# Supply-ramp turn-on of the well emitter: limits and scaling

## Model and peak forward bias

An n-well sits in a grounded p-substrate and is connected to the supply through a tie of resistance $R$. A p+ diffusion in the well, wired directly to the same supply, is the emitter of the parasitic pnp transistor, and the well is its base. When the supply rises, the well capacitance $C$ to the substrate must be charged through the tie. The well lags behind the supply, and the lag forward-biases the emitter.

The premises are:

- The supply voltage is $V(t)=rt$ from $t=0$ until it reaches its height $V_0$ at $t_r=V_0/r$. It then stays at $V_0$.
- The well starts at zero potential, and $R$ and $C$ are constant.
- The well is one node with potential $V_w$, and all other currents into it are neglected as long as the emitter is off.
- The emitter turns on when its forward bias $u=V-V_w$ exceeds a fixed voltage $V_{on}>0$.

The criterion concerns emitter turn-on. Whether the pnpn loop then latches is a separate question, outside this model.

The tie current $u/R$ charges the capacitance, so $C\,dV_w/dt=u/R$. With $V_w=V-u$ this becomes, during the ramp,

$$\frac{du}{dt}+\frac{u}{RC}=r,\qquad u(0)=0 .$$

The solution is

$$u(t)=rRC\left[1-e^{-t/(RC)}\right],\qquad 0\le t\le t_r .$$

It grows throughout the ramp. Afterwards the source term is zero and $u$ decays as $e^{-(t-t_r)/(RC)}$. The peak is therefore reached at the end of the ramp:

$$u_p=rRC\left[1-e^{-V_0/(rRC)}\right].$$

The emitter turns on if $u_p>V_{on}$. The neglect of emitter current does not spoil this test, because the linear equation is needed only up to the first crossing of $V_{on}$. Beyond that crossing, $u_p$ is the value of the linear solution and no longer the bias of the junction.

## Dimensional analysis

The peak $u_p$ depends on $r$, $V_0$, $R$ and $C$. Take volt, second and ampere as independent units. Then $r$ has the unit V/s, $R$ has V/A and $C$ has A s/V. Five quantities and three independent units leave two dimensionless groups, which can be chosen as

$$\frac{u_p}{V_0}\qquad\text{and}\qquad x=\frac{V_0}{rRC}=\frac{t_r}{RC}.$$

The ampere occurs in $R$ and $C$ alone, with opposite powers. Resistance and capacitance therefore enter $u_p$ through their product. The solution supplies the function that dimensional analysis leaves open:

$$\frac{u_p}{V_0}=f(x)=\frac{1-e^{-x}}{x}=\int_0^1 e^{-xy}\,dy .$$

The integral form shows that $f$ falls steadily from 1 at $x\to0$ to 0 at $x\to\infty$.

The turn-on voltage adds a third group, the relative supply height $h=V_0/V_{on}$. It is useful to define also the relative ramp rate $s=rRC/V_{on}$, which equals $h/x$. The turn-on condition then reads

$$s\left(1-e^{-h/s}\right)>1 .$$

Four circuit parameters and one junction parameter have been reduced to a boundary curve in the plane of $h$ and $s$.

## Fast and slow ramps

**Fast ramp, $x\ll1$.** The ramp ends before the well has charged appreciably. Expanding the exponential gives

$$u_p=V_0\left(1-\frac{x}{2}+\frac{x^2}{6}-\dots\right)=V_0-\frac{V_0^2}{2rRC}+\dots$$

The leading term is the full supply height, independent of $r$, $R$ and $C$. The first correction is the voltage that the well gains during the ramp.

**Slow ramp, $x\gg1$.** The well follows the supply with a constant lag:

$$u_p=rRC\left(1-e^{-x}\right).$$

The leading term $rRC$ is independent of $V_0$, and the relative correction $-e^{-x}$ is exponentially small in the ramp duration.

**Crossover.** The two leading terms, $V_0$ and $rRC$, are equal at $x=1$, where the ramp lasts one time constant. There the peak is $(1-1/e)V_0$, or 0.632 of either asymptote.

This point also gives a bound for all ramps. For $x\le1$ the smaller asymptote is $V_0$, and the ratio $u_p/V_0=f(x)$ falls to $1-1/e$ as $x$ rises to 1. For $x\ge1$ the smaller asymptote is $rRC$, and the ratio $1-e^{-x}$ rises from $1-1/e$. Hence

$$\left(1-\frac1e\right)\min(V_0,\,rRC)\;\le\;u_p\;<\;\min(V_0,\,rRC).$$

Two design rules follow:

1. If $V_0\le V_{on}$ or $rRC\le V_{on}$, the emitter stays off.
2. If both $V_0$ and $rRC$ exceed 1.58 $V_{on}$, the emitter turns on.

Between these rules the full formula decides. The first rule covers the ideal step as well: as $r\to\infty$, $u_p\to V_0$, so a step needs $V_0>V_{on}$.

## Which parameter matters

The logarithmic sensitivity to supply height at fixed rate is

$$p_V=\frac{\partial\ln u_p}{\partial\ln V_0}=\frac{x}{e^x-1}.$$

Since $u_p$ doubles when $V_0$ and $rRC$ both double, the sensitivities to these two voltages add up to 1. The sensitivity to $r$, to $R$ or to $C$ is therefore $1-p_V$ each, with the other parameters held fixed.

For fast ramps $p_V\approx1-x/2$, so the height dominates and a better tie gains little. For slow ramps $p_V\approx xe^{-x}$, so the product $rRC$ dominates. The sensitivities are equal at $x=$ 1.26, slightly later than the crossing of the asymptotes because the criterion is different.

The table collects the limits parameter by parameter, each with the others fixed.

| Parameter | Small values | Large values | Crossover |
|---|---|---|---|
| $r$ | $rRC(1-e^{-x})$ | $V_0-V_0^2/(2rRC)$ | $r=V_0/(RC)$ |
| $R$ | $rRC(1-e^{-x})$ | $V_0-V_0^2/(2rRC)$ | $R=V_0/(rC)$ |
| $C$ | $rRC(1-e^{-x})$ | $V_0-V_0^2/(2rRC)$ | $C=V_0/(rR)$ |
| $V_0$ | $V_0-V_0^2/(2rRC)$ | $rRC(1-e^{-x})$ | $V_0=rRC$ |

The remaining parameter, $V_{on}$, does not affect $u_p$. It sets the boundary treated next.

## The critical ramp rate

For $h>1$ the equation $f(x)=1/h$ has one positive root $x_c$, because $f$ falls steadily from 1 to 0. Rewriting it as $x_c-h=-he^{-x_c}$ and multiplying by $e^{x_c-h}$ gives

$$(x_c-h)\,e^{x_c-h}=-h\,e^{-h}.$$

With the principal branch $W_0$ of the Lambert function, the nonzero root and the critical rate are

$$x_c=h+W_0\!\left(-he^{-h}\right),\qquad r_c=\frac{V_0}{x_cRC}.$$

Rates above $r_c$ turn the emitter on. At fixed $V_0$ and $V_{on}$, $r_c$ is inversely proportional to both $R$ and $C$: halving the tie resistance doubles the permitted rate.

**Supply just above $V_{on}$.** Solve the boundary for height instead of rate:

$$h=-s\ln\!\left(1-\frac1s\right)=1+\frac{1}{2s}+\frac{1}{3s^2}+\dots,\qquad s>1 .$$

Put $\delta=h-1$. Inverting the series for small $\delta$ gives $s_c=1/(2\delta)+2/3+O(\delta)$, or

$$r_c\approx\frac{V_{on}}{RC}\left[\frac{V_{on}}{2(V_0-V_{on})}+\frac23\right].$$

The critical rate diverges as the supply height approaches $V_{on}$ from above.

**Supply far above $V_{on}$.** As $h\to\infty$, $x_c\to\infty$. The boundary equation gives $s_c=1/(1-e^{-x_c})$, while $h-x_c=x_c/(e^{x_c}-1)\to0$. Thus $e^{-x_c}$ may be replaced by $e^{-h}$ at leading order:

$$r_c\approx\frac{V_{on}}{RC}\left(1+e^{-V_0/V_{on}}\right).$$

The critical rate approaches the floor $V_{on}/(RC)$ from above. Raising the supply further at a fixed rate below this floor cannot turn on the emitter.

**Crossover in height.** The leading terms $s=1/(2\delta)$ and $s=1$ meet at $\delta=1/2$, hence at $V_0=\tfrac32V_{on}$. The full boundary there has $s_c=$ 1.72, so both corrections matter near the crossover.

## Numbers for a large memory well

Take a model well with $C=$ 2 nF and $R=$ 10 $\Omega$, and an assumed turn-on voltage $V_{on}=$ 0.7 V. The time constant is $RC=$ 20 ns, and the floor of the critical rate is $V_{on}/(RC)=$ 35 mV/ns. A supply ramp no faster than this floor leaves the emitter off, whatever its height.

The next table compares the full critical rate with the two approximations, corrections included. The last column gives the critical ramp duration $t_c=V_0/r_c=x_cRC$. Shorter ramps to the same height turn the emitter on.

| $V_0$ (V) | $r_c$ (mV/ns) | Near-$V_{on}$ form (mV/ns) | High-supply form (mV/ns) | $t_c$ (ns) |
|---|---|---|---|---|
| 0.8 | 146 | 146 | 46.2 | 5.47 |
| 1.2 | 50.2 | 47.8 | 41.3 | 23.9 |
| 1.8 | 38.8 | 34.5 | 37.7 | 46.4 |
| 3.3 | 35.3 | 28.0 | 35.3 | 93.4 |

The near-$V_{on}$ form is the closer one in the first two rows, and the high-supply form is the closer one in the last two.

The plot below shows the full critical rate and both approximations against supply height, with $R=$ 10 $\Omega$, $C=$ 2 nF and $V_{on}=$ 0.7 V held fixed. The full curve falls steeply at first and then levels off towards the floor, where the high-supply form merges with it. The near-$V_{on}$ form follows the steep part but drops below the floor at larger heights.

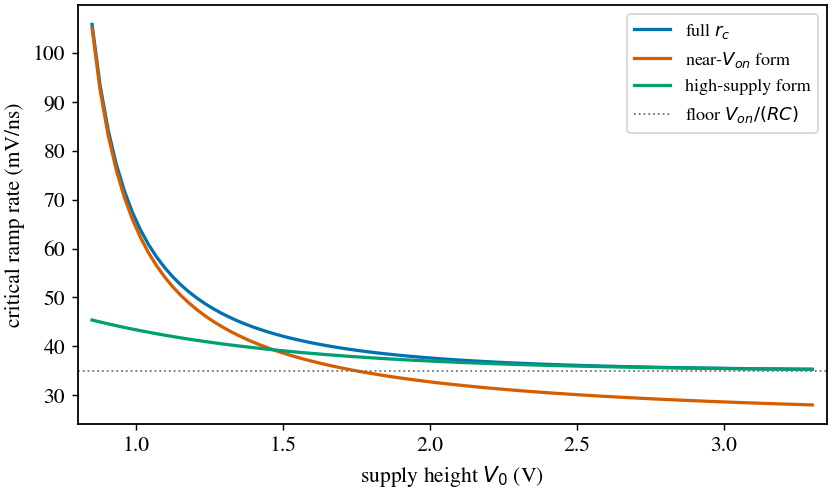

The boundary itself passes from fast to slow ramps where $x_c=1$, at $V_0=V_{on}/(1-1/e)=$ 1.11 V. For higher supplies the critical ramp lasts longer than one time constant.

## Two ramps and the tie they permit

Consider a supply of 1.8 V that rises in either 100 ns or 20 ns.

- **Longer ramp:** $x=$ 5 and $u_p=$ 0.358 V. This is below $V_{on}$, so the emitter stays off.
- **Shorter ramp:** $x=$ 1 and the linear solution reaches 1.14 V. This is above $V_{on}$, so the emitter turns on during the ramp.

For a prescribed ramp duration $t_r$, turn-on is avoided if $x\ge x_c$, which limits the tie resistance to

$$R_{max}=\frac{t_r}{x_cC}.$$

The limits are 21.6 $\Omega$ for the longer ramp and 4.31 $\Omega$ for the shorter one. Because $x_c<h$, the simpler rule

$$R\le\frac{t_r}{C}\,\frac{V_{on}}{V_0}$$

is safe within the model. For the shorter ramp it gives 3.89 $\Omega$. At fixed $C$, $V_0$ and $V_{on}$, both limits scale linearly with ramp duration, so a ramp twice as long permits twice the tie resistance.